Korteweg-Helmholtz and Kelvin force densities in a dielectric fluid

STATEMENT

Let a linear, isotropic dielectric fluid at rest and at uniform temperature carry the electrostatic field E. SI units are used. ρ is the mass density, ρf the free charge density, ε(ρ) the relative permittivity at the given temperature, and ε′ = dε/dρ. The polarisation is P = ε₀(ε − 1)E, and E² means E·E.

The Korteweg-Helmholtz force density is

f_KH = ρf E − (ε₀E²/2)∇ε + ∇[(ε₀E²/2) ρε′].   (1)

The Kelvin force density is

f_K = ρf E + (P·∇)E.   (2)

They differ by the gradient of a scalar Ψ:

f_KH − f_K = ∇Ψ,  Ψ = (ε₀E²/2)(ρε′ − ε + 1).   (3)

Four consequences follow.

(a) If ε − 1 is proportional to ρ, then Ψ = 0 and the two densities coincide.

(b) If the fluid obeys the Clausius-Mossotti law, then Ψ = P²/(6ε₀).

(c) In the interior of the fluid the two densities describe the same mechanics, provided that f_KH is paired with the field-free pressure p₀(ρ) and f_K with the pressure p₀ − Ψ.

(d) For a body surrounded by vacuum, both densities give the same total force and the same total torque, provided that the surface layer of the body is included in the integration.

PREMISES

1. The field is static, so ∇×E = 0 and E = −∇φ. The displacement D = ε₀εE obeys ∇·D = ρf.

2. The permittivity depends on position through ρ alone. This holds in the surface layer too, where ρ falls smoothly to zero and ε to 1.

3. The field is produced by free charge in the fluid and by rigid, insulated conductors outside it, each with a fixed total charge. All sources lie in a finite region.

4. Free charge in the fluid moves with the fluid. Virtual displacements are isothermal.

5. The Kelvin density treats the polarised fluid as a distribution of dipoles acted on by the macroscopic field E. A pair of charges −q at r and +q at r + d feels the force q[E(r + d) − E(r)]. For d → 0 at fixed p = qd this becomes (p·∇)E. Summing over the dipoles in unit volume and adding the force on the free charge gives (2).

PROOF OF (1): VIRTUAL WORK

At fixed ρ and temperature, the work done per unit volume in building up the field is ∫E·dD = D²/(2ε₀ε). The electrical part of the free energy is therefore

F_el = ∫ D²/(2ε₀ε) dV,

taken over all space outside the conductors. Let the fluid undergo a small displacement ξ(r), which is smooth and vanishes outside a finite region that does not touch the conductors. The electrical force density f is defined by

δF_el = −∫ f·ξ dV for every such ξ.   (4)

Step 1. Variation of the integrand. Both D and ε change:

δ[D²/(2ε₀ε)] = D·δD/(ε₀ε) − D²δε/(2ε₀ε²) = E·δD − (ε₀E²/2)δε.   (5)

Step 2. The term with δD. With E = −∇φ, integration by parts gives

∫E·δD dV = ∫φ ∇·δD dV − ∮φ δD·n dS,

where n points out of the region of integration. On conductor i the potential has the constant value φᵢ, and n points into the metal, so −δD·n is the change of surface charge density. Its integral is the change of the conductor's total charge, which is zero. On a distant sphere of radius r, φ falls at least as 1/r and δD at least as 1/r², while the area grows as r², so this contribution tends to zero. Only the volume term remains, with ∇·δD = δρf.

Conservation of the convected charge requires δρf = −∇·(ρfξ). A second integration by parts gives

∫E·δD dV = −∫φ ∇·(ρfξ) dV = ∫ρf ξ·∇φ dV = −∫ρf E·ξ dV.   (6)

Step 3. The term with δε. Conservation of mass requires δρ = −∇·(ρξ). Hence

δε = ε′δρ = −ε′(ξ·∇ρ + ρ∇·ξ) = −ξ·∇ε − ρε′∇·ξ.   (7)

The first part carries the existing permittivity profile along, and the second is the change caused by compression. Inserting (7) and integrating the divergence by parts gives

−∫(ε₀E²/2)δε dV = ∫ξ·{(ε₀E²/2)∇ε − ∇[(ε₀E²/2)ρε′]} dV.   (8)

Step 4. Identification. The sum of (6) and (8) is δF_el. Comparison with (4), for arbitrary ξ, gives (1).

PROOF OF (3): THE DIFFERENCE

The vector identity (E·∇)E = ∇(E²/2) − E×(∇×E) reduces to its first term because ∇×E = 0. Therefore

(P·∇)E = ε₀(ε − 1)∇(E²/2) = ∇[(ε₀E²/2)(ε − 1)] − (ε₀E²/2)∇ε.   (9)

The second equality is the product rule. On subtracting (2) from (1), the free-charge terms cancel, and so do the terms in ∇ε. What remains is

f_KH − f_K = ∇[(ε₀E²/2)ρε′] − ∇[(ε₀E²/2)(ε − 1)],

which is (3).

PROOF OF THE CONSEQUENCES

(a) Linear law. If ε − 1 = Cρ with constant C, then ρε′ = Cρ = ε − 1, and the bracket in Ψ vanishes.

(b) Clausius-Mossotti law. Let N be the number of molecules per unit volume and α their constant polarisability. The law follows from P = NαE_L with the Lorentz local field E_L = E + P/(3ε₀). Since P = ε₀(ε − 1)E, the local field is E_L = E(ε + 2)/3, and so

(ε − 1)/(ε + 2) = Nα/(3ε₀) = Aρ,   (10)

with constant A because N is proportional to ρ. Solving for ε gives ε = (1 + 2Aρ)/(1 − Aρ). Differentiation gives ρε′ = 3Aρ/(1 − Aρ)². From the same expression, ε − 1 = 3Aρ/(1 − Aρ) and ε + 2 = 3/(1 − Aρ), so that

ρε′ = (ε − 1)(ε + 2)/3.   (11)

Then ρε′ − (ε − 1) = (ε − 1)(ε + 2 − 3)/3 = (ε − 1)²/3, and

Ψ = ε₀(ε − 1)²E²/6 = P²/(6ε₀).   (12)

The gradient of (12) has a direct reading. Because ∇×E = 0, (P·∇)E = Σᵢ Pᵢ∇Eᵢ. Also ∇[P²/(6ε₀)] = Σᵢ Pᵢ∇[Pᵢ/(3ε₀)]. Adding the two gives f_KH = ρf E + Σᵢ Pᵢ∇E_L,ᵢ. For this fluid the extra gradient thus replaces the macroscopic field by the local field in the dipole force.

(c) Pressure. In the interior let the field-free free energy be ∫f₀(ρ) dV. For a displacement confined to the interior its variation is

−∫f₀′ ∇·(ρξ) dV = ∫ρξ·∇f₀′ dV = ∫ξ·∇p₀ dV,  p₀ = ρf₀′ − f₀,

so the mechanical force density is −∇p₀. By (3),

−∇p₀ + f_KH = −∇(p₀ − Ψ) + f_K.   (13)

The sum of pressure force and electrical force is the same on both sides. A force density therefore has a definite mechanical meaning once its partner pressure is named.

(d) Total force and torque. Integrate (3) over a volume whose boundary lies in the vacuum around the body. By Gauss's theorem the difference of the total forces is ∮Ψ n dS. In vacuum ρ = 0 and ε = 1, so Ψ = 0 on the boundary and the difference vanishes. For the torque, r×∇Ψ = −∇×(Ψr), and the volume integral of this curl is −∮n×(Ψr) dS, which vanishes for the same reason.

SURFACE LAYER

When the surface layer is thin, its contribution appears as a force per unit area. Let n be the outward normal, and let the layer carry no free charge. In the limit of zero thickness the tangential field E_t and the normal displacement D_n are constant across the layer, while E_n = D_n/(ε₀ε) varies. Tangential derivatives stay finite and contribute nothing in this limit, so the force is normal.

Kelvin density. Only E_n varies in E², so the force per area is ∫P_n dE_n from inside to outside. Since P_n = D_n − ε₀E_n with D_n constant, dE_n = −dP_n/ε₀. P_n runs from its inner value to zero, which gives

t_K = P_n²/(2ε₀) = ε₀(ε − 1)²E_n²/2.   (14)

Here and below, ε and all fields on the right are values just inside the surface.

Korteweg-Helmholtz density. With η for the permittivity within the layer, the second term of (1) gives

∫₁^ε (ε₀/2)[E_t² + D_n²/(ε₀²η²)] dη = (ε₀/2)(ε − 1)(E_t² + εE_n²),

because ∫₁^ε dη/η² = (ε − 1)/ε and D_n = ε₀εE_n. The third term of (1) is a gradient and gives zero outside minus its inner value. Hence

t_KH = (ε₀/2)(ε − 1)(E_t² + εE_n²) − (ε₀E²/2)ρε′.   (15)

Subtracting (14) gives t_KH − t_K = −Ψ, which is the compensation that (d) requires.

ILLUSTRATION: A LIQUID METHANE DROP IN A NON-UNIFORM FIELD

The drop is a model of liquid methane. It has an assumed relative permittivity ε = 1.7, and the Clausius-Mossotti law is assumed to hold. The drop is an uncharged sphere of radius R = 1 mm with uniform density, surrounded by vacuum. The applied field is axially symmetric, with components

E_z = E₀ + Gz,  E_x = −Gx/2,  E_y = −Gy/2,

where E₀ = 10⁶ V/m, G = 10⁸ V/m², and the origin is the centre of the drop. This field has zero divergence and zero curl.

Field inside. With c = cos θ and P₂ = (3c² − 1)/2, the applied potential is −E₀rc − (G/2)r²P₂. Take the potential inside as −arc − (b/2)r²P₂. Outside, add (E₀ − a)R³c/r² + [(G − b)/2]R⁵P₂/r³ to the applied potential, which makes the potential continuous at r = R. Continuity of the normal displacement then requires

εa = E₀ + 2(E₀ − a),  εb = G + 3(G − b)/2,

so that a = 3E₀/(ε + 2) and b = 5G/(2ε + 3). The interior field is E_z = a + bz, E_x = −bx/2, E_y = −by/2.

Interior forces. Let V = 4πR³/3. The z-component of ∇(E²/2) is ab + b²z, and its integral over the sphere is abV. Since ε is uniform inside, (2) and (9) give the Kelvin interior force K = ε₀(ε − 1)abV. Equations (1) and (11) give the Korteweg-Helmholtz interior force K(ε + 2)/3.

Surface forces. Just inside the surface, E_n = ac + bRP₂. In ∮E_n² c dS the squared terms are odd in c and vanish, and the cross term gives

2abR · 2πR² ∫₋₁¹ c²P₂ dc = 2abR · 2πR² · (4/15) = (4/5)abV.

By (14) the Kelvin surface force is (2/5)(ε − 1)K. By (12), the integral of Ψ n_z over the inner side of the surface equals the interior integral of ∂Ψ/∂z, which is (ε − 1)K/3. The Korteweg-Helmholtz surface force is therefore (2/5 − 1/3)(ε − 1)K = (ε − 1)K/15.

Total. Either pair adds up to K(2ε + 3)/5. Inserting a and b gives

F = 4πε₀R³ [(ε − 1)/(ε + 2)] E₀G.   (16)

Values for the model drop, in µN along +z:

Density | interior | surface | total
Kelvin | 1.645 | 0.4605 | 2.105
Korteweg-Helmholtz | 2.028 | 0.07675 | 2.105

At the centre of the drop the polarisation is 5.03 × 10⁻⁶ C/m², and the two partner pressures differ by Ψ = 0.475 Pa. The interior forces differ by 0.3837 µN, the surface forces differ by the opposite amount, and the total force pulls the model drop towards the stronger field with F = 2.105 µN.

The force on the drop along +z, with its interior and surface parts, is plotted against the relative permittivity ε for fixed R = 1 mm, E₀ = 10⁶ V/m and G = 10⁸ V/m². For every ε > 1 the two densities divide the force differently between interior and surface, yet each pair adds up to the same total. The Korteweg-Helmholtz surface part stays small over the range shown, while the Kelvin surface part becomes a growing share of the total as ε increases.

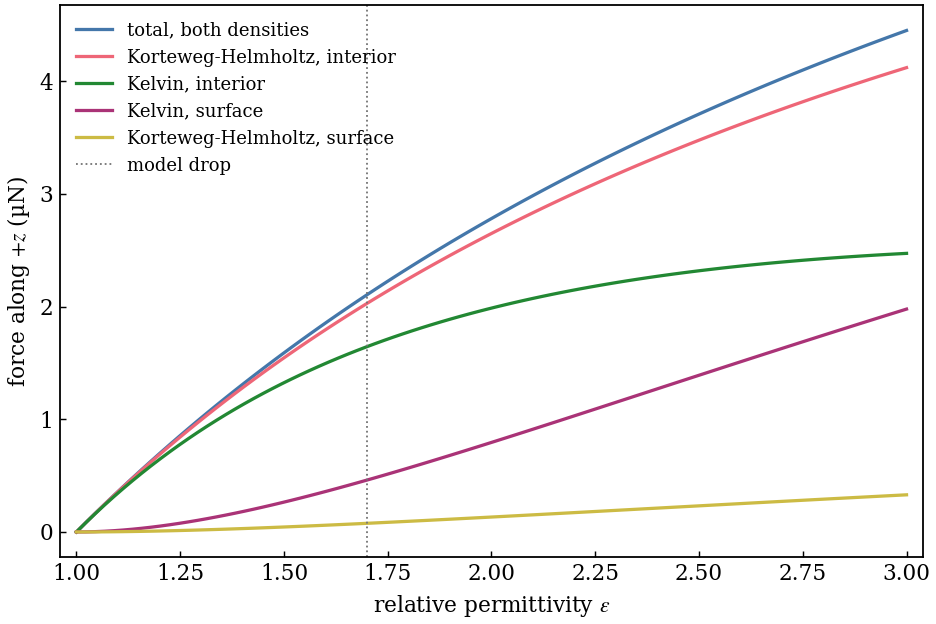

